\section*{One film, two waves: the ideal top antireflection coating}

A plane wave of vacuum wavelength $\lambda$ falls at normal incidence from an ambient of index $n_a$ onto a coating of index $n_c$ and thickness $d$. Beneath the coating lies resist of index $n_r$, taken to be so deep that no light returns from below. All layers are uniform and nonmagnetic, with flat, parallel interfaces. The three indices are real and positive for now, with $n_a\neq n_r$; absorption in the resist comes later.

The numbers are for a KrF resist of index 1.76 in air, at a wavelength of 248 nm. The index of air is assumed to be 1.

\subsection*{Step 1: Set up the smallest model}

Let $z$ point into the wafer, with the coating between $z=0$ and $z=d$. With the time factor $e^{-i\omega t}$ and $k=2\pi/\lambda$, a wave travelling downward in index $n$ varies as $e^{iknz}$. For unit incident amplitude the electric field is
\begin{equation}
E(z)=
\begin{cases}
e^{ikn_az}+r\,e^{-ikn_az}, & z<0,\\
A\,e^{ikn_cz}+B\,e^{-ikn_cz}, & 0<z<d,\\
t\,e^{ikn_r(z-d)}, & z>d.
\end{cases}
\end{equation}
The coating holds two waves, one down and one up. Both $E$ and $dE/dz$ are continuous at each interface, because the tangential electric and magnetic fields are continuous and the layers are nonmagnetic. With the one-pass phase $\delta=2\pi n_cd/\lambda$, this gives four equations for four unknowns:
\begin{align}
1+r&=A+B, & n_a(1-r)&=n_c(A-B), \label{eq:top}\\
Ae^{i\delta}+Be^{-i\delta}&=t, & n_c\left(Ae^{i\delta}-Be^{-i\delta}\right)&=n_rt. \label{eq:bottom}
\end{align}

\paragraph{Predict.} Make the coating a quarter wave thick, so that $\delta=\pi/2$. Which value of $n_c$ will make $r$ vanish: the arithmetic mean of $n_a$ and $n_r$, or some other mean? Commit to an answer before reading on.

\subsection*{Step 2: Solve the quarter-wave case}

For $\delta=\pi/2$ the phase factors are $e^{\pm i\delta}=\pm i$, and \eqref{eq:bottom} becomes
\begin{equation}
A-B=-it,\qquad A+B=-i\,\frac{n_r}{n_c}\,t .
\end{equation}
Insert these into \eqref{eq:top}:
\begin{equation}
1+r=-i\,\frac{n_r}{n_c}\,t,\qquad 1-r=-i\,\frac{n_c}{n_a}\,t .
\end{equation}
Dividing the first by the second removes $t$ and leaves $(1+r)/(1-r)=n_an_r/n_c^2$. Therefore
\begin{equation}
r=\frac{n_an_r-n_c^2}{n_an_r+n_c^2}. \label{eq:quarter}
\end{equation}
The reflection vanishes when
\begin{equation}
n_c=\sqrt{n_an_r},\qquad d=\frac{\lambda}{4n_c}=\frac{\lambda}{4\sqrt{n_an_r}} . \label{eq:design}
\end{equation}
The required mean is the geometric one.

For the resist in air, \eqref{eq:design} gives $n_c=1.327$ and a thickness of 46.7 nm. Without a coating, the reflectance is
\begin{equation}
R_0=\left(\frac{n_a-n_r}{n_a+n_r}\right)^2 ,
\end{equation}
which is 7.58\,\%. A quarter-wave coating with an assumed index of 1.45 would, by \eqref{eq:quarter}, leave a reflectance of 0.786\,\%.

\paragraph{Predict.} The ambient now contains no upward wave. Is there an upward wave inside the coating?

\subsection*{Step 3: Look inside the coating}

Put $r=0$ and $n_c^2=n_an_r$ into the equations of Step 2. Then $t=in_c/n_r$, and
\begin{equation}
A=\frac12\left(1+\frac{n_c}{n_r}\right),\qquad
B=\frac12\left(1-\frac{n_c}{n_r}\right).
\end{equation}
Here $A=0.877$ and $B=0.123$. The upward wave is present: the lower interface still reflects. What vanishes is the total upward amplitude in the ambient.

Energy provides a check. The flux of a travelling wave is proportional to $n|E|^2$, so the fraction entering the resist is
\begin{equation}
T=\frac{n_r}{n_a}|t|^2=\frac{n_r}{n_a}\,\frac{n_c^2}{n_r^2}=\frac{n_c^2}{n_an_r}=1 .
\end{equation}
All the incident power reaches the resist.

\paragraph{Predict.} Double the thickness of this coating. Does the reflectance stay at zero, return to $R_0$, or exceed $R_0$?

\subsection*{Step 4: Compare with the general statement}

Now leave $\delta$ free. Equation \eqref{eq:bottom} gives
\begin{equation}
A=\frac{n_c+n_r}{2n_c}\,t\,e^{-i\delta},\qquad
B=\frac{n_c-n_r}{2n_c}\,t\,e^{i\delta}.
\end{equation}
Substitution into \eqref{eq:top} and elimination of $t$ yield
\begin{equation}
r=\frac{(n_a-n_r)\cos\delta-i\left(\dfrac{n_an_r}{n_c}-n_c\right)\sin\delta}
{(n_a+n_r)\cos\delta-i\left(\dfrac{n_an_r}{n_c}+n_c\right)\sin\delta}. \label{eq:general}
\end{equation}
For real indices, the reflectance $R=|r|^2$ is
\begin{equation}
R=\frac{(n_a-n_r)^2\cos^2\delta+\left(n_an_r/n_c-n_c\right)^2\sin^2\delta}
{(n_a+n_r)^2\cos^2\delta+\left(n_an_r/n_c+n_c\right)^2\sin^2\delta}. \label{eq:R}
\end{equation}
The denominator is positive, since sine and cosine do not vanish together. The numerator is a sum of two nonnegative terms, so both must be zero. As $n_a\neq n_r$, the first requires $\cos\delta=0$. Then $\sin^2\delta=1$, and the second requires $n_c^2=n_an_r$. Hence
\begin{equation}
R=0\iff n_c=\sqrt{n_an_r}\ \text{ and }\ d=(2m+1)\frac{\lambda}{4\sqrt{n_an_r}},\quad m=0,1,2,\ldots
\end{equation}
The model of Step 2 is the case $m=0$. The general statement adds the odd multiples and shows that no other pair of real index and thickness works.

Coating thickness $d$ is varied in the plot of \eqref{eq:R}, with the wavelength fixed at 248 nm and the indices of air and resist at 1 and 1.76. One curve has the ideal coating index 1.327, the other the index 1.45 from Step 2. Both return periodically to the uncoated reflectance, but only the ideal index reaches zero; the other curve goes no lower than 0.786\,\%.

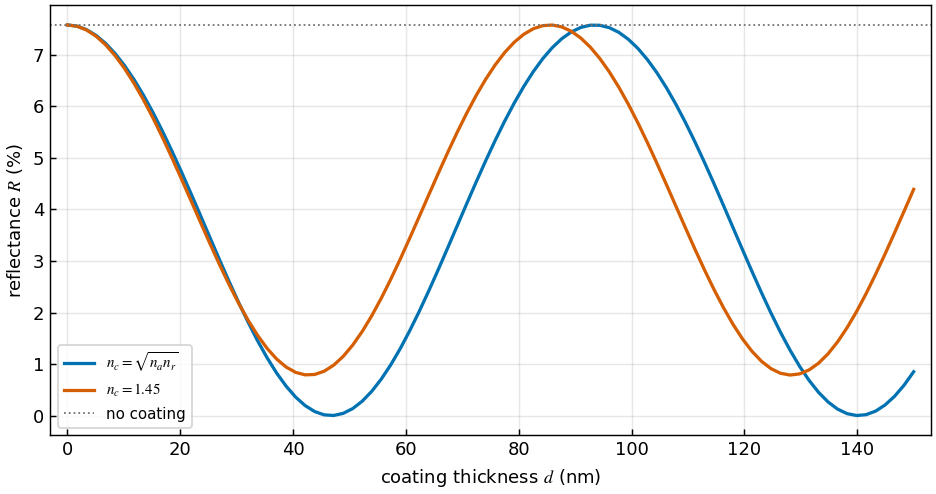

At twice the quarter-wave thickness, $\delta=\pi$, and \eqref{eq:R} returns $R_0$. For the coating index of Step 2 the sequence is:

\begin{center}
\begin{tabular}{ccc}
$\delta$ & $d$ (nm) & $R$ (\%)\\ \hline
$0$ & 0 & 7.58\\
$\pi/2$ & 46.7 & 0\\
$\pi$ & 93.5 & 7.58\\
$3\pi/2$ & 140 & 0
\end{tabular}
\end{center}

\subsection*{Step 5: Let the resist absorb}

Replace the resist index by $n_r+i\kappa$ with $\kappa>0$, so that the downward wave decays with depth. The coating and ambient stay lossless, and $n_r>n_a$. The matching equations keep their form, so \eqref{eq:quarter} and \eqref{eq:general} hold with the complex index in place of $n_r$.

Keep the coating of \eqref{eq:design}, designed from the real part $n_r$. Equation \eqref{eq:quarter} then gives
\begin{equation}
r=\frac{i\kappa}{2n_r+i\kappa},\qquad
R=\frac{\kappa^2}{4n_r^2+\kappa^2}. \label{eq:residual}
\end{equation}
The residual reflectance starts at second order in $\kappa$. For an assumed $\kappa=0.02$ it is 32.3 parts per million. The cancellation of Step 2 is thus the limit $\kappa\to0$.

\paragraph{Predict.} Can a lossless coating still cancel the reflection completely? If so, should it be thinner or thicker than before?

Set the numerator of \eqref{eq:general} to zero with the complex resist index. Its real and imaginary parts give
\begin{align}
(n_a-n_r)\cos\delta+\frac{n_a\kappa}{n_c}\sin\delta&=0,\\
\kappa\cos\delta+\left(\frac{n_an_r}{n_c}-n_c\right)\sin\delta&=0 .
\end{align}
The first equation fixes $\tan\delta$; inserting it into the second fixes $n_c$:
\begin{equation}
\tan\delta=\frac{n_c(n_r-n_a)}{n_a\kappa},\qquad
n_c^2=n_an_r+\frac{n_a\kappa^2}{n_r-n_a}. \label{eq:absorbing}
\end{equation}
Complete cancellation remains possible. The tangent is positive, so the smallest positive phase lies below $\pi/2$, while $n_c$ lies above $\sqrt{n_an_r}$. Both changes reduce $d=\lambda\delta/(2\pi n_c)$: the coating must be thinner.

For the same assumed $\kappa$, the index moves from 1.32665 to 1.32685, and the thickness from 46.73 nm to 46.14 nm. As $\kappa\to0$, \eqref{eq:absorbing} returns to \eqref{eq:design}.

\subsection*{Step 6: Turn the light around}

Return to $\kappa=0$, but give the resist a finite thickness $h$ above a reflecting substrate. Let $\rho$ be the amplitude reflection coefficient at the bottom of the resist.

\paragraph{Predict.} Light reflected by the substrate reaches the coating from below. Does the coating send part of it back into the resist?

For this upward wave, the matching problem is the earlier one with $n_a$ and $n_r$ exchanged. The design \eqref{eq:design} is unchanged by that exchange, so the reflection coefficient from below, $r'$, is also zero.

To see the consequence, let $D$ be the downward amplitude at the top of the resist. It consists of the transmitted wave and the wave that has made one round trip:
\begin{equation}
D=t+r'\rho\,e^{2i\varphi}D
\quad\Longrightarrow\quad
D=\frac{t}{1-r'\rho\,e^{2i\varphi}},\qquad
\varphi=\frac{2\pi n_rh}{\lambda}. \label{eq:D}
\end{equation}
Without a coating, $r'=(n_r-n_a)/(n_r+n_a)$. As $h$ varies, the modulus of the denominator runs between $1-r'|\rho|$ and $1+r'|\rho|$, so
\begin{equation}
\frac{|D|^2_{\max}}{|D|^2_{\min}}=\left(\frac{1+r'|\rho|}{1-r'|\rho|}\right)^2 .
\end{equation}
For an assumed $|\rho|=0.5$ this ratio is 1.74. With the ideal coating, $r'=0$ and $D=t$, so the ratio is 1: the downward intensity no longer depends on resist thickness.

The upward wave in the resist is still there, with amplitude $\rho e^{2i\varphi}D$ at the top. It interferes with the downward wave, so for $\rho\neq0$ the standing wave in depth remains. The top coating removes the repeated reflection at the top of the resist, while the reflection at its bottom is still set by $\rho$.